# How to read averaged amplitudes in the complex plane

An electron arrives through a single lead at a site and must go back out the same way. The site's level $\varepsilon$ is $+\delta$ or $-\delta$ with equal odds, and the lead broadens it by $\Gamma$. In this exactly solvable model, the reflection amplitude at energy $E$ is

$$s=-1+\frac{i\Gamma}{E-\varepsilon+i\Gamma/2}.$$

The curves show $\langle s\rangle$, the average over the two levels. Energy is not on an axis: it runs along each curve. As $E$ rises, the black curve leaves $-1$, passes through the bottom, the right and the top, and returns to $-1$.

**Step 1: Read distance as probability.** The squared distance from the origin is a reflection probability. For either level alone, $s$ lies on the black circle of radius 1, so every electron returns.

**Step 2: Average along a chord.** Find the two black squares, one for each level at the same energy. Their mean is the purple dot, halfway along the dashed line.

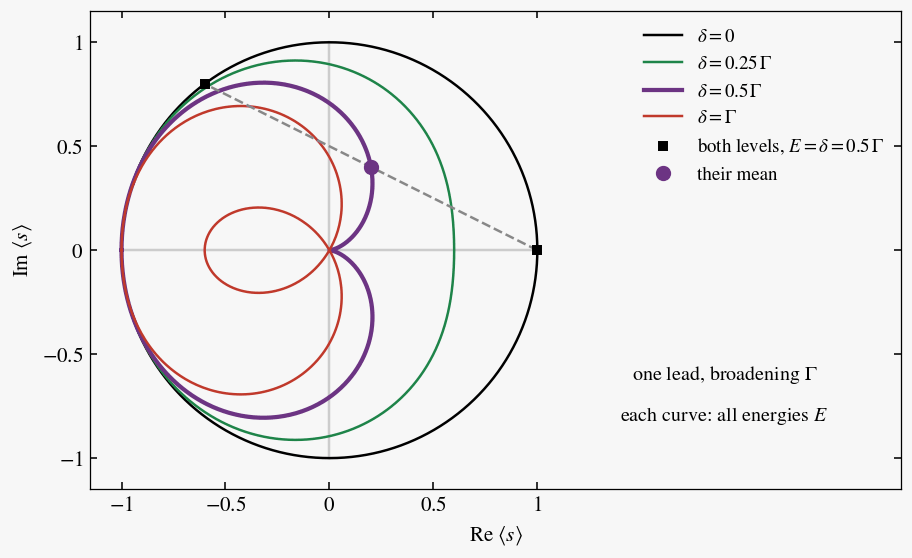

**Step 3: Measure what the average loses.** The dot lies at about $0.2+0.4i$, so

$$|\langle s\rangle|^2\approx0.2^2+0.4^2=0.20.$$

Yet each square stands for complete reflection. The missing 0.80 is also in the drawing: it is the square of half the dashed chord. To see why, join the origin to the dot and to one square. With half the chord, these lines form a right triangle whose hypotenuse is the circle's radius:

$$1=|\langle s\rangle|^2+(\text{half chord})^2.$$

The first term is coherent reflection, which survives in the average amplitude. The second is the spread of the amplitudes, and it still carries electrons back into the lead. In the theory of disordered conductors, the *vertex correction* restores this second term. Without it, the site would seem to absorb electrons.

**Step 4: Compare curves at one energy.** Take $E=0$, midway between the levels. By symmetry the two amplitudes are mirror images across the real axis, so their mean lies on that axis. On the green curve, this is the crossing at the far right; on the purple curve, the sharp point; on the red curve, the left end of the small inner loop.

Follow these three points in order of growing $\delta$ and watch their distance from the origin. At the purple point the two amplitudes are $+i$ and $-i$: they cancel, and all reflection sits in the spread. Now compare green with red. The level splitting is four times larger on red, yet the coherent share is the same; only the sign of $\langle s\rangle$ has changed. Levels far from $E$ both reflect with amplitudes near $-1$, so they begin to agree again.

**Step 5: Look for passages through the origin.** Each one marks an energy with no coherent reflection. Count them on the red curve, remembering that it crosses itself there. Setting the two amplitudes opposite gives their energies:

$$E=\pm\sqrt{\delta^2-\Gamma^2/4}.$$